# One-parameter double hybrid from a scaled interaction

## Premises and conventions

I work in Hartree atomic units with $N$ nonrelativistic electrons in a local external potential $v(\mathbf r)$. The operators $\hat T$, $\hat V_{ee}$ and $\hat V=\sum_k v(\mathbf r_k)$ are the kinetic energy, the electron repulsion and the external potential. The coupling $\lambda$ is one fixed number with $0\le\lambda\le1$. Spin orbitals $i,j$ are occupied, $a,b$ are unoccupied, and $\langle pq||rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$.

I assume the following.

1. The constrained minima below are attained. At zero coupling the minimiser for a density $n$ is a single determinant $\Phi[n]$, unique up to a phase.
2. The density functionals have first and second functional derivatives at the densities used.
3. The reference determinant found below has a gap: each $\varepsilon_a$ lies above each $\varepsilon_i$. It is the minimiser of the zeroth-order problem, and the energy can be expanded about it to second order.

The goal is an energy in which a wave function carries the interaction $\lambda\hat V_{ee}$ and a density functional carries the rest.

## Splitting the density functional

For each coupling I define

$$F^\lambda[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat V_{ee}|\Psi\rangle ,\qquad F[n]=F^{1}[n].\tag{1}$$

The remainder is $\bar E^\lambda[n]=F[n]-F^\lambda[n]$. It is a difference of two minima, each with its own minimising wave function, and is not defined as an expectation value of $(1-\lambda)\hat V_{ee}$.

The ground-state energy is $E=\min_n\{F[n]+\int vn\}$. I insert $F=F^\lambda+\bar E^\lambda$. Minimising over $\Psi$ at fixed $n$ and then over $n$ is the same as minimising over all normalised $\Psi$, so

$$E=\min_\Psi\left\{\langle\Psi|\hat T+\hat V+\lambda\hat V_{ee}|\Psi\rangle+\bar E^\lambda[n_\Psi]\right\}.\tag{2}$$

No approximation has entered yet.

To resolve $\bar E^\lambda$ into components, I write $T_s[n]=\langle\Phi[n]|\hat T|\Phi[n]\rangle$ and let $E_H[n]$ be the classical Hartree energy. Exchange is defined by $E_x[n]=\langle\Phi[n]|\hat V_{ee}|\Phi[n]\rangle-E_H[n]$. Correlation at coupling $\lambda$ is what remains:

$$F^\lambda[n]=T_s[n]+\lambda E_H[n]+\lambda E_x[n]+E_c^\lambda[n],\qquad E_c[n]=E_c^{1}[n].\tag{3}$$

Subtracting (3) from its value at $\lambda=1$ cancels $T_s$ and leaves

$$\bar E^\lambda[n]=(1-\lambda)\left(E_H[n]+E_x[n]\right)+E_c[n]-E_c^\lambda[n].\tag{4}$$

Hartree and exchange are linear in $\lambda$ because $\Phi[n]$ does not depend on $\lambda$. Correlation needs a separate argument.

## Correlation at reduced coupling

I scale the coordinates of a wave function by $\gamma>0$:

$$\Psi_\gamma(\mathbf r_1,\dots,\mathbf r_N)=\gamma^{3N/2}\,\Psi(\gamma\mathbf r_1,\dots,\gamma\mathbf r_N),\qquad n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r).$$

The prefactor preserves the norm, and $n_\gamma$ is the density of $\Psi_\gamma$. Substituting $\mathbf r'_k=\gamma\mathbf r_k$ in the integrals, two derivatives give $\gamma^2$ and one inverse distance gives $\gamma$:

$$\langle\Psi_\gamma|\hat T|\Psi_\gamma\rangle=\gamma^2\langle\Psi|\hat T|\Psi\rangle,\qquad \langle\Psi_\gamma|\hat V_{ee}|\Psi_\gamma\rangle=\gamma\langle\Psi|\hat V_{ee}|\Psi\rangle .$$

For $\lambda>0$ I choose $\gamma=1/\lambda$ and multiply by $\lambda^2$:

$$\lambda^2\langle\Psi_{1/\lambda}|\hat T+\hat V_{ee}|\Psi_{1/\lambda}\rangle=\langle\Psi|\hat T+\lambda\hat V_{ee}|\Psi\rangle .\tag{5}$$

The map $\Psi\mapsto\Psi_{1/\lambda}$ is one-to-one between the wave functions of density $n$ and those of density $n_{1/\lambda}$. Minimising both sides of (5) therefore gives $F^\lambda[n]=\lambda^2F[n_{1/\lambda}]$.

The same map takes determinants to determinants and multiplies every kinetic energy by the same factor. By uniqueness, $\Phi[n_{1/\lambda}]$ is the scaled $\Phi[n]$. Applying (5) to $\Phi[n]$ gives

$$T_s[n]+\lambda E_H[n]+\lambda E_x[n]=\lambda^2\left(T_s+E_H+E_x\right)[n_{1/\lambda}].$$

I subtract this from the relation for $F^\lambda$ and obtain

$$E_c^\lambda[n]=\lambda^2E_c[n_{1/\lambda}],\qquad n_{1/\lambda}(\mathbf r)=\lambda^{-3}n(\mathbf r/\lambda).\tag{6}$$

At $\lambda=0$, definition (3) gives $E_c^0=0$ directly, and the term $\lambda^2E_c[n_{1/\lambda}]$ is read as zero there.

## The determinant reference

I now restrict (2) to single determinants:

$$E_0^\lambda=\min_\Phi\left\{\langle\Phi|\hat T+\hat V+\lambda\hat V_{ee}|\Phi\rangle+\bar E^\lambda[n_\Phi]\right\}.\tag{7}$$

Let $\Phi_0$ be the minimiser and $n_0$ its density. I define $\bar v=\delta\bar E^\lambda/\delta n$ at $n_0$, and the one-electron Hartree–Fock operator $\hat v_{HF}$ of $\Phi_0$ by $\langle p|\hat v_{HF}|q\rangle=\sum_j\langle pj||qj\rangle$.

Replacing $\varphi_i$ by $\varphi_i+\eta\varphi_a$ changes the energy in (7) to first order by

$$2\,\mathrm{Re}\,\eta^*\langle a|-\tfrac12\nabla^2+v+\lambda\hat v_{HF}+\bar v|i\rangle .$$

This vanishes for real and for imaginary $\eta$, so the matrix element itself is zero. Rotations among the occupied orbitals change $\Phi_0$ at most by a phase, and rotations among the unoccupied ones do not change it. I can thus diagonalise both blocks:

$$\left(-\tfrac12\nabla^2+v+\lambda\hat v_{HF}+\bar v\right)\varphi_p=\varepsilon_p\varphi_p .\tag{8}$$

With $\langle\Phi_0|\hat V_{ee}|\Phi_0\rangle=E_H[n_0]+E_x^{HF}[\Phi_0]$, equations (4) and (6) turn (7) into

$$E_0^\lambda=\langle\Phi_0|\hat T+\hat V|\Phi_0\rangle+E_H+\lambda E_x^{HF}+(1-\lambda)E_x[n_0]+E_c[n_0]-\lambda^2E_c[(n_0)_{1/\lambda}].\tag{9}$$

The two Hartree parts, $\lambda E_H$ and $(1-\lambda)E_H$, have added up to $E_H$.

## Second order about the reference

The determinant omits the correlation produced by $\lambda\hat V_{ee}$. To restore it to second order, I let $\hat V_{HF}$ be the sum of $\hat v_{HF}$ over the electrons, held fixed at $\Phi_0$. With $\hat W=\hat V_{ee}-\hat V_{HF}$ I define

$$E(\alpha)=\min_\Psi\left\{\langle\Psi|\hat T+\hat V+\lambda\hat V_{HF}+\alpha\lambda\hat W|\Psi\rangle+\bar E^\lambda[n_\Psi]\right\}.\tag{10}$$

At $\alpha=1$ this is (2). At $\alpha=0$ its stationarity condition is solved by $\Phi_0$, because of (8).

The functional $\bar E^\lambda[n_\Psi]$ makes the problem nonlinear in $\Psi$, so I expand it explicitly. Let $\hat H_0=\hat T+\hat V+\lambda\hat V_{HF}+\sum_k\bar v(\mathbf r_k)$, with $\hat H_0\Phi_0=\mathcal E_0\Phi_0$ and $\mathcal E_0=\sum_i\varepsilon_i$. Let $f(\mathbf r,\mathbf r')$ be the second functional derivative of $\bar E^\lambda$ at $n_0$. With $\delta n=n_\Psi-n_0$, the quantity minimised in (10) is, through second order in the change of $\Psi$,

$$\mathcal E_0+\bar E^\lambda[n_0]-\int\bar vn_0+\langle\Psi|\hat H_0-\mathcal E_0|\Psi\rangle+\alpha\lambda\langle\Psi|\hat W|\Psi\rangle+\tfrac12\iint f\,\delta n\,\delta n'.$$

**Zeroth plus first order.** Setting $\Psi=\Phi_0$ and $\alpha=1$ removes $\hat V_{HF}$ and the integral of $\bar vn_0$. The result is $\langle\Phi_0|\hat T+\hat V+\lambda\hat V_{ee}|\Phi_0\rangle+\bar E^\lambda[n_0]=E_0^\lambda$.

**Second order.** I take $\Psi=\Phi_0+\alpha\chi+\dots$, normalised, with $\langle\Phi_0|\chi\rangle=0$. A further term of order $\alpha^2$ in $\Psi$ does not contribute at this order, since $(\hat H_0-\mathcal E_0)\Phi_0=0$. The coefficient of $\alpha^2$ is

$$Q[\chi]=\langle\chi|\hat H_0-\mathcal E_0|\chi\rangle+2\lambda\,\mathrm{Re}\langle\chi|\hat W|\Phi_0\rangle+\tfrac12\iint f\,n_1n_1',\qquad n_1(\mathbf r)=2\,\mathrm{Re}\langle\chi|\hat n(\mathbf r)|\Phi_0\rangle .\tag{11}$$

I expand $\chi$ in excited determinants of the orbitals (8), which are eigenfunctions of $\hat H_0$. The Slater–Condon rules then separate the problem:

- **Single excitations.** $\langle\Phi_i^a|\hat V_{ee}|\Phi_0\rangle=\sum_j\langle aj||ij\rangle=\langle a|\hat v_{HF}|i\rangle$, so the matrix element of $\hat W$ is zero.
- **Double excitations.** $\hat V_{HF}$ is a one-electron operator and does not contribute. The matrix element of $\hat W$ is $\langle ab||ij\rangle$.
- **Higher excitations.** $\hat W$ contains at most two-electron terms, so the matrix element is zero.

The density operator $\hat n$ is also a one-electron operator, so $n_1$ contains single excitations alone. Their part of $Q$ is a quadratic form without a linear term. I take this form to be positive definite, as a stability condition on the reference. Its minimum is then zero, with no single excitations in $\chi$, and the term in $f$ vanishes.

For a double excitation with coefficient $c$ and $\Delta=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j>0$, what remains is

$$\Delta|c|^2+2\lambda\,\mathrm{Re}\left(c^*\langle ab||ij\rangle\right).$$

The minimum lies at $c=-\lambda\langle ab||ij\rangle/\Delta$ and equals $-\lambda^2|\langle ab||ij\rangle|^2/\Delta$. Higher excitations have positive excitation energies and no linear term, so their coefficients vanish. Summing over distinct pairs $i<j$, $a<b$ is the same as taking one quarter of the unrestricted sum:

$$E^{(2)}=\lambda^2E_c^{MP2},\qquad E_c^{MP2}=-\frac14\sum_{ijab}\frac{|\langle ab||ij\rangle|^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}.\tag{12}$$

The factor $\lambda^2$ is the explicit dependence on the coupling. The orbitals and orbital energies come from (8), so $E_c^{MP2}$ can also depend on $\lambda$ implicitly.

## The double hybrid

I add (12) to (9) and collect everything beyond $\langle\hat T+\hat V\rangle$ and $E_H$:

$$E_{xc}^\lambda=\lambda E_x^{HF}+(1-\lambda)E_x[n]+E_c[n]-\lambda^2E_c[n_{1/\lambda}]+\lambda^2E_c^{MP2}.\tag{13}$$

The subtraction of $\lambda^2E_c[n_{1/\lambda}]$ removes from the density functional the correlation that is assigned to the wave function.

Next I neglect the density scaling and set $E_c[n_{1/\lambda}]\approx E_c[n]$. By (6), this replaces $E_c^\lambda[n]$ by $\lambda^2E_c[n]$, a purely quadratic dependence on the coupling. I make the replacement already in $\bar E^\lambda$, so that $\bar v$ in (8) changes consistently. The second-order argument used the derivatives of $\bar E^\lambda$ and not its particular form, so it carries over under the same premises:

$$E_{xc}^\lambda\approx\lambda E_x^{HF}+(1-\lambda)E_x[n]+(1-\lambda^2)E_c[n]+\lambda^2E_c^{MP2}.\tag{14}$$

Inserting semilocal approximations for $E_x[n]$ and $E_c[n]$ gives the one-parameter double hybrid. At $\lambda=0$ it is the Kohn–Sham expression with the chosen density functionals. At $\lambda=1$ both density functionals drop out, leaving Hartree–Fock exchange and second-order Møller–Plesset correlation.

A two-parameter double hybrid has the form

$$E_{xc}=a_xE_x^{HF}+(1-a_x)E_x[n]+(1-a_c)E_c[n]+a_cE_c^{MP2}.\tag{15}$$

Comparison with (14) gives $a_x=\lambda$ and $a_c=\lambda^2$, hence the constraint $a_c=a_x^2$.

## Numerical illustration: B2PLYP

B2PLYP has the form (15) with $a_x$ = 0.53 and $a_c$ = 0.27. I identify $\lambda$ with $a_x$. The one-parameter form then requires

- a second-order weight $\lambda^2$ = 0.2809, against 0.27 in B2PLYP;
- a semilocal correlation weight $1-\lambda^2$ = 0.7191, against 0.73 in B2PLYP.

The required second-order weight exceeds that of B2PLYP by 0.0109, or 4.0 % of the B2PLYP value. Read the other way, $a_c$ alone would imply $\lambda=\sqrt{a_c}$ = 0.5196. Since the two values of $\lambda$ differ, no single $\lambda$ reproduces both B2PLYP parameters.

The comparison of (15) with (14) gives the constraint $a_c=a_x^2$, plotted here around the exchange weight of B2PLYP together with the B2PLYP pair $a_x$ = 0.53, $a_c$ = 0.27. The point lies close to the curve but below it, so B2PLYP has slightly less second-order correlation than the one-parameter form requires at the same exchange weight.

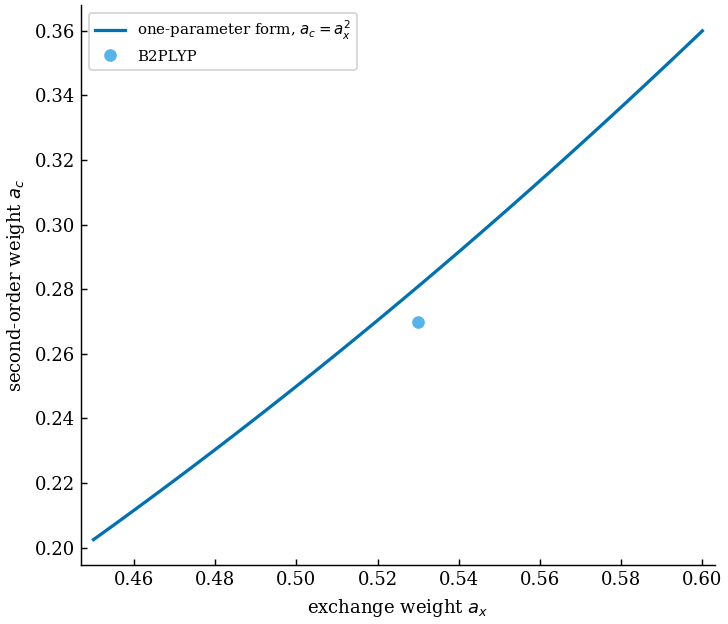

For the effect on an energy, I evaluate both forms with the same density functionals, orbitals and orbital energies. The exchange terms cancel, and (15) minus (14) at $\lambda=a_x$ is

$$\Delta E=(a_c-a_x^2)\left(E_c^{MP2}-E_c[n]\right).$$

For a model process-gas molecule I assume $E_c^{MP2}-E_c[n]$ = −1 eV. In this model the B2PLYP weights give an energy higher by 10.9 meV than the one-parameter weights.